# Fermi level of a lightly doped layer at vanishing compensation

An n-type crystal contains $N_D$ donors and $N_A$ acceptors per unit volume, with $N_A/N_D\to0$. At zero temperature its Fermi level lies above the level of an isolated donor by

$$\mu=\frac{\varepsilon_D}{\lambda^{1/3}},\qquad \varepsilon_D=\frac{e^2}{\kappa}\left(\frac{4\pi N_D}{3}\right)^{1/3},$$

where $\lambda$ is a pure number, found below. Numerically, $\mu/\varepsilon_D=$ 0.61, or $\mu=$ 0.99 in units of $e^2N_D^{1/3}/\kappa$. A fraction 0.013 of the acceptors has no ionised donor attached, and an equal fraction has two.

## Model and conventions

The setting is a model of a Si:As blocked-impurity-band absorber layer, with arsenic as the donor.

- Energies of electrons are measured upward from the level of an isolated donor.
- $e^2$ stands for $q^2/(4\pi\varepsilon_0)$, with $q$ the elementary charge; $\kappa$ is the static dielectric constant.
- Impurities are fixed point charges with Coulomb interaction $\pm e^2/(\kappa r)$. A donor holds one electron or none.
- Every acceptor has captured an electron and carries charge $-q$.
- Donors are placed independently and uniformly, so their number in a given volume follows a Poisson distribution.
- The temperature is zero.
- Each acceptor is treated with the donors around it as a separate complex. Potentials of other complexes are set to zero.

An electron on a donor at distance $r$ from an acceptor is repelled by it, so its level is raised to $e^2/(\kappa r)$. Donors close to acceptors are therefore the ones that lose their electrons.

Call a complex with $n$ ionised donors an $n$-complex, and let $N_n$ be the concentration of such complexes. Two facts serve both derivations.

**No complex has three or more ionised donors.** Let the farthest of $n\ge3$ ionised donors be at distance $r_n$. Its distance to any other one is at most $2r_n$. Ionising it last, with the electron going to a reservoir at $\mu>0$, costs at least

$$\mu+\frac{e^2}{\kappa r_n}\left(-1+\frac{n-1}{2}\right)\ge\mu>0 .$$

Refilling this donor lowers the energy, so the state is not the ground state.

**Neutrality reads $N_0=N_2$.** The number of ionised donors equals the number of acceptors, so $N_1+2N_2=N_A=N_0+N_1+N_2$.

## Derivation 1: fix the Fermi level and count complexes

### Energies at fixed $\mu$

Let electrons removed from donors go to a reservoir at $\mu$. Relative to the complex with all donors neutral, the energies are

$$\Omega_0=0,\qquad \Omega_1=\mu-\frac{e^2}{\kappa r_1},\qquad \Omega_2=2\mu-\frac{e^2}{\kappa r_1}-\frac{e^2}{\kappa r_2}+\frac{e^2}{\kappa r_{12}} .$$

Define $r_\mu=e^2/(\kappa\mu)$ and the mean number of donors within this distance,

$$\lambda=\frac{4\pi}{3}N_Dr_\mu^3=\left(\frac{\varepsilon_D}{\mu}\right)^3 .$$

### 0-complexes

If a donor lies within $r_\mu$, ionising it gives $\Omega_1<0$. If none does, $\Omega_1\ge0$ for every donor and $\Omega_2>0$ for every pair. A 0-complex thus requires an empty sphere of radius $r_\mu$, and the Poisson distribution gives

$$\frac{N_0}{N_A}=e^{-\lambda}.$$

### 2-complexes

Take a pair with $r_1\le r_2$. It has lower energy than either of its donors ionised alone if

$$\frac{e^2}{\kappa}\left(\frac1{r_2}-\frac1{r_{12}}\right)>\mu ,$$

because the corresponding condition for the nearer donor is then met as well. Call such a pair stable. With

$$x=\frac{r_2}{r_\mu},\qquad u=\frac{r_1}{r_2}\le1,\qquad \rho=\frac{r_{12}}{r_2},\qquad \sigma=\frac1{1-x},$$

the condition is $x<1$ and $\rho>\sigma$. Since $\rho\le1+u\le2$, it can be met only for $x<1/2$ and $u>\sigma-1$.

The law of cosines, $\rho^2=1+u^2-2u\cos\theta$, turns $\rho>\sigma$ into $\cos\theta<(1+u^2-\sigma^2)/(2u)$. For isotropic directions the fraction that complies is

$$\frac{(1+u)^2-\sigma^2}{4u}.$$

The mean number of donors in a shell at $r_2$ is $3\lambda x^2\,dx$. In a shell at $r_1=ur_2$ it is $3\lambda x^3u^2\,du$. Multiply these by the fraction and integrate over $u$:

$$\int_{\sigma-1}^{1}u\left[(1+u)^2-\sigma^2\right]du=\frac43-\frac{2\sigma^3}{3}+\frac{\sigma^4}{4}.$$

The mean number of stable pairs per acceptor is therefore $J\lambda^2$, with

$$J=\frac94\int_0^{1/2}x^5\left[\frac43-\frac{2}{3(1-x)^3}+\frac{1}{4(1-x)^4}\right]dx .$$

Its value is $J=$ 7.14 × 10⁻⁴. Now identify $N_2/N_A$ with this mean number. This is the pair-counting premise, examined in the last section.

### Neutrality

$N_0=N_2$ becomes

$$e^{-\lambda}=J\lambda^2 .$$

The left side falls with $\lambda$ and the right side rises, so there is one positive root. Taking the square root and rearranging gives $(\lambda/2)\,e^{\lambda/2}=1/(2\sqrt J)$. In terms of the principal Lambert function $W$,

$$\lambda=2W\!\left(\frac{1}{2\sqrt J}\right),\qquad \mu=\varepsilon_D\lambda^{-1/3}.$$

This gives $\lambda=$ 4.32, $\mu/\varepsilon_D=$ 0.614 and $N_0/N_A=N_2/N_A=$ 0.0133.

## Derivation 2: fix the charge and minimise the energy

Here no reservoir is used. Start from a neutral arrangement in which every acceptor has its nearest donor ionised. Then move electrons between complexes, keeping the total charge fixed, until the energy is lowest.

One move does two things:

1. It fills the ionised donor of one complex, leaving a 0-complex. The electron arrives at energy $a=e^2/(\kappa r_1)$.
2. It takes that electron from a second donor near another acceptor, leaving a 2-complex. The electron departs from energy $b=(e^2/\kappa)(1/r_2-1/r_{12})$.

The energy changes by $a-b$. The cheapest sequence uses the lowest arrival levels and the highest departure levels first. Let $y$ be the number of moves per acceptor.

### Arrival levels

The nearest donor has a level below $\varepsilon$ if it lies beyond $e^2/(\kappa\varepsilon)$, which has probability $\exp[-(\varepsilon_D/\varepsilon)^3]$. Setting this equal to $y$ gives the level reached after $y$ moves:

$$a(y)=\varepsilon_D\left(\ln\frac1y\right)^{-1/3}.$$

### Departure levels

A donor pair is a triangle with the acceptor at one corner. Separate its size $r_2$ from its shape $(u,\theta)$:

$$b=\frac{e^2}{\kappa r_2}\left(1-\frac1\rho\right).$$

For a given shape with $\rho>1$, $b$ exceeds $\varepsilon$ if $r_2<(e^2/\kappa\varepsilon)(1-1/\rho)$. The pair density is proportional to $r_2^5\,dr_2$, so integration over size gives the sixth power of this limit. The number of pairs per acceptor with $b>\varepsilon$ is $J'(\varepsilon_D/\varepsilon)^6$, where

$$J'=\frac32\int_0^1u^2du\int_{-1}^{u/2}\frac{d\cos\theta}{2}\left(1-\frac1\rho\right)^6 .$$

At fixed $u$, $|d\cos\theta|=\rho\,d\rho/u$, and $\rho$ runs from 1 to $1+u$. Integrating over $u$ from $\rho-1$ to 1 first leaves

$$J'=\frac38\int_1^2\frac{(2-\rho)(\rho-1)^6}{\rho^4}\,d\rho .$$

This evaluates to $J'=$ 7.14 × 10⁻⁴. With each pair in this list counted as one available departure level, the level reached after $y$ moves is

$$b(y)=\varepsilon_D\left(\frac{J'}{y}\right)^{1/6}.$$

### The minimum

The energy change per acceptor is

$$E(y)=\int_0^y\left[a(y')-b(y')\right]dy' .$$

Substituting $s=\ln(1/y')$ in the first term turns it into an upper incomplete gamma function:

$$\frac{E(y)}{\varepsilon_D}=\Gamma\!\left(\frac23,\ln\frac1y\right)-\frac65\,J'^{1/6}y^{5/6}.$$

Since $a(y)$ rises and $b(y)$ falls, the energy is lowest where they meet. There the highest filled level of the sequence coincides with the lowest emptied one, and their common value is the Fermi level:

$$\mu=\varepsilon_D\left(\ln\frac1y\right)^{-1/3}=\varepsilon_D\left(\frac{J'}{y}\right)^{1/6}.$$

Direct minimisation of $E(y)$ gives $\ln(1/y)=$ 4.32, hence $\mu/\varepsilon_D=$ 0.614 and $y=$ 0.0133. These agree with the first derivation.

## Values for the model layer

Take an assumed donor concentration of 3 × 10¹⁷ cm⁻³ and an assumed acceptor concentration of 10¹³ cm⁻³. For $\kappa$ use the compiled value for silicon at 300 K, 11.7 (Ioffe Institute), as the constant of the zero-temperature model.

| Quantity | Value |
|---|---|
| $\varepsilon_D$ | 13.3 meV |
| $\mu$ above the isolated donor level | 8.16 meV |
| $r_\mu$ | 15.1 nm |
| $N_0=N_2$ | 1.33 × 10¹¹ cm⁻³ |

In the limit formula $\mu$ depends on the donor concentration as $N_D^{1/3}$ and does not depend on $N_A$. The concentrations $N_0$ and $N_2$ are proportional to $N_A$.

## What each route assumes

**Both routes** use the model listed at the start. Dropping the other complexes belongs to the limit of vanishing compensation: the energy $e^2N_A^{1/3}/\kappa$ of one charge at the typical acceptor spacing, divided by $\mu$, scales as $(N_A/N_D)^{1/3}$ and tends to zero. That their summed potential may be dropped too is a premise.

**Derivation 1** assumes a common electron reservoir at $\mu$. Each complex then finds its own lowest state, and neutrality is imposed at the end on the averages.

**Derivation 2** assumes a fixed total charge and so many complexes that the levels form continuous distributions. The sixth-power law relies on the pure $1/r$ interaction, which makes energies scale inversely with the size of a triangle.

**Pair counting** enters both routes. It can be tested by bounding the true fraction $p_2$ of 2-complexes.

- *Upper bound.* Every 2-complex contains a stable pair, so $p_2\le J\lambda^2$. For $\mu$ above the value found here, $e^{-\lambda}>J\lambda^2\ge p_2$, and neutrality fails.
- *Lower bound.* If the two nearest donors form a stable pair, the acceptor belongs to a 2-complex, since no single ionised donor gives a lower energy than the nearest one. This requires that no third donor lie within $r_2$, which adds a factor $e^{-\lambda x^3}$ to the integrand of $J\lambda^2$.

At a trial value $\mu/\varepsilon_D=$ 0.605, the lower bound is 0.0117, while $N_0/N_A$ is 0.0109, which is smaller. Reducing $\mu$ further lowers $N_0$ and makes more pairs stable, so neutrality fails there too. Without pair counting, the Fermi level of the model therefore lies between 0.605 and 0.614 times $\varepsilon_D$, and the common fraction $N_0/N_A=N_2/N_A$ lies between 0.0109 and 0.0133.

The fraction $N_0/N_A$ of 0-complexes rises with the Fermi level, whereas both bounds on the fraction $p_2$ of 2-complexes fall; all three are plotted against $\mu/\varepsilon_D$. The rising curve meets the lower bound just above $\mu/\varepsilon_D=$ 0.605 and the upper bound at 0.614. Neutrality is possible only between these two crossings.

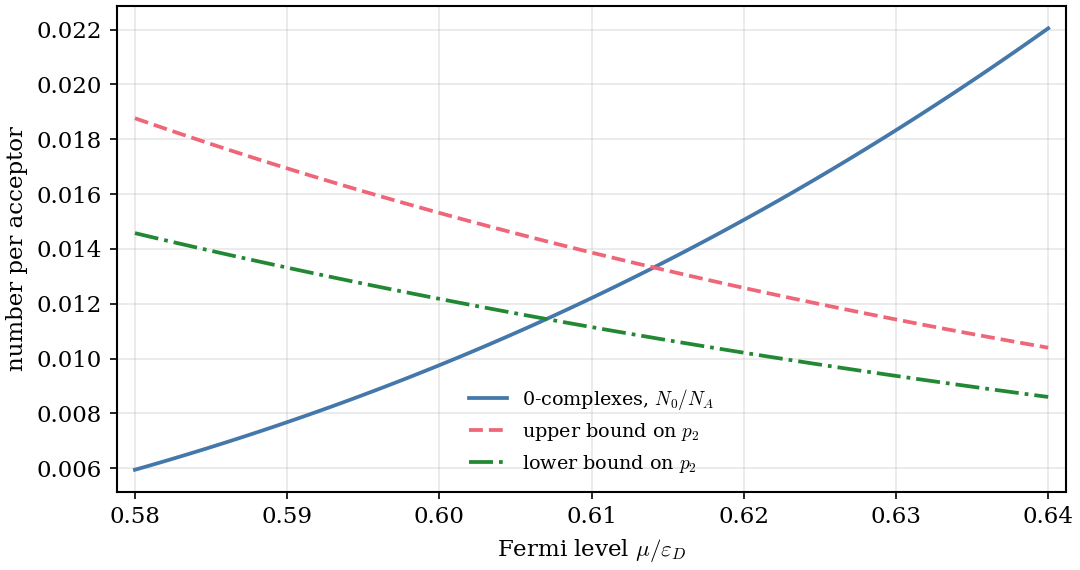

